Dear colleague,

The first calculation below for your $\mathrm{D_2^+}$ ions is **wrong**: it ignores the link between total nuclear spin and the parity of the rotational quantum number $L$.

Take the $1s\sigma_g$ state in the Born–Oppenheimer approximation, one vibrational level, $L=0$ and zero field, and keep the Fermi contact interaction to first order. In units of $\hbar$, the electron spin is $\mathbf s$, the total nuclear spin is $\mathbf I=\mathbf I_1+\mathbf I_2$, and $\mathbf F=\mathbf I+\mathbf s$. The contact coupling is proportional to the electron density at a nucleus, and the two densities are equal, so

$$H=b_F\,\mathbf I\cdot\mathbf s,\qquad b_F=\eta A .$$

Here $A$ is the coefficient of $\mathbf I_1\cdot\mathbf s$ in the 1S atom, and $\eta$ is the vibrationally averaged density at one nucleus divided by its atomic counterpart. I use a model with assumed values $A/h$ = 220 MHz and $\eta$ = 0.65, giving $b_F/h$ = 143 MHz.

Suppose you populate all states of this level equally. We want the magnetic-dipole lines and the fraction $f$ of ions with $I=2$.

**The wrong attempt**

1. Two spin-1 deuterons couple to $I=0,1,2$, and all three occur at $L=0$.
2. The energies $E=\tfrac12 b_F[F(F+1)-I(I+1)-\tfrac34]$ are those tabulated below.
3. The magnetic moment, a linear combination of $\mathbf s$ and $\mathbf I$, commutes with $\mathbf I^2$. Each $I>0$ therefore gives one line, at $h\nu=(I+\tfrac12)b_F$.

| $I$ | $F$ | $E/b_F$ | States |
|---|---|---|---|
| 2 | 5/2 | 1 | 6 |
| 2 | 3/2 | −3/2 | 4 |
| 1 | 3/2 | 1/2 | 4 |
| 1 | 1/2 | −1 | 2 |
| 0 | 1/2 | 0 | 2 |

The wrong answer is 18 states, two lines at $\tfrac32b_F$ and $\tfrac52b_F$, and $f=10/18=5/9$.

**The symptom**

The degeneracy-weighted sum of energies gives you no warning, because it vanishes for each $I$ separately:

$$(2I+2)\frac{I}{2}\,b_F-2I\,\frac{I+1}{2}\,b_F=0 .$$

Counting states does. At $L=0$ the spatial function is symmetric under exchange of the deuterons. They are bosons, so their spin function must be symmetric too. Two spin-1 particles have $3\cdot4/2=6$ symmetric spin states, which the electron spin doubles to 12, not 18.

**The faulty line**

It is the second half of step 1. Angular-momentum addition lists the possible spin functions, but exchange symmetry decides which accompany a given $L$.

**The mended derivation**

Exchanging two identical nuclei of spin $i$ reverses the internuclear axis. The $\sigma_g$ orbital and the vibrational function are unchanged, while the rotational function acquires $(-1)^L$. By the symmetry of the Clebsch–Gordan coefficients, the spin function acquires $(-1)^{2i-I}$. The product must be $+1$ for bosons and $-1$ for fermions:

$$(-1)^L(-1)^{2i-I}=(-1)^{2i}\quad\Longrightarrow\quad L+I\ \text{is even}.$$

For $\mathrm{H_2^+}$, $L=0$ thus requires $I=0$ and has no contact splitting. For $\mathrm{D_2^+}$, $I=1$ belongs to odd $L$, and $L=0$ has $I=0$ or $2$.

Steps 2 and 3 stand once the $I=1$ rows are struck out. There remain the unshifted $I=0$ level and the $I=2$ pair,

$$E_{5/2}=b_F,\qquad E_{3/2}=-\tfrac32b_F ,$$

with a single line at $h\nu=\tfrac52b_F$ and $f=10/12=5/6$.

**The size of the error**

The slip leaves the $I=2$ line in place, at 357.5 MHz in the model. It adds six nonexistent states and a false line at 214.5 MHz. It also puts 55.6% of your ions in $I=2$ instead of 83.3%, so you would underestimate the number of ions in the two levels of the true line by one third.

The plot below shows the true line, $h\nu=\tfrac52\eta A$, and the false one, $h\nu=\tfrac32\eta A$, against $\eta$ at fixed $A/h$ = 220 MHz, with the assumed $\eta$ = 0.65 marked. A different density ratio moves both in proportion, so the wrong attempt always predicts a second line at $\tfrac35$ of the true frequency. At $L=0$ your ions have only the upper one.

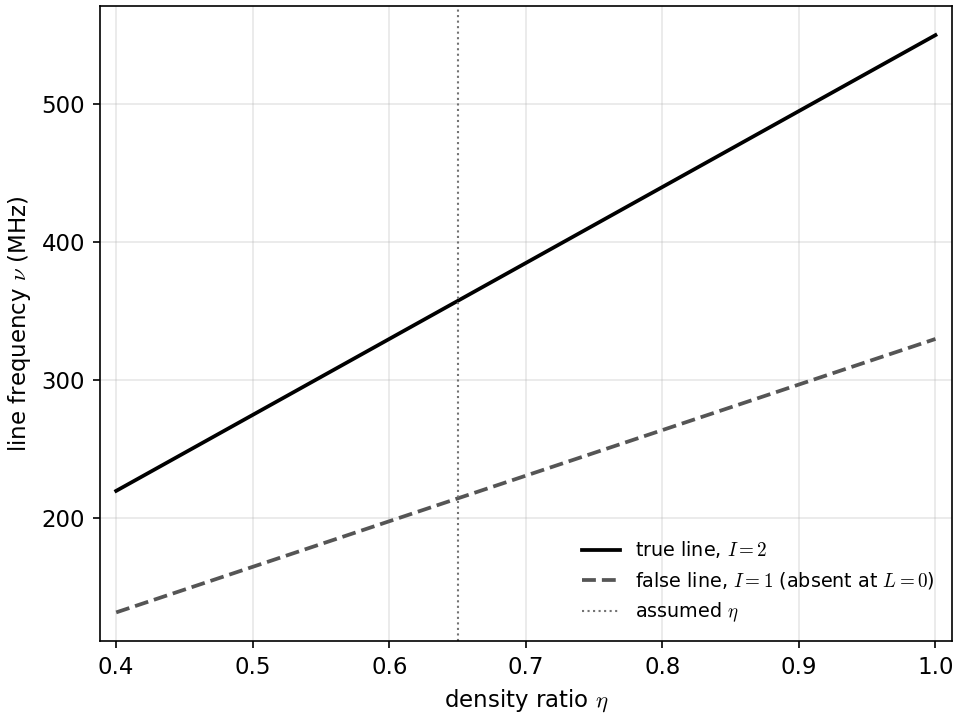

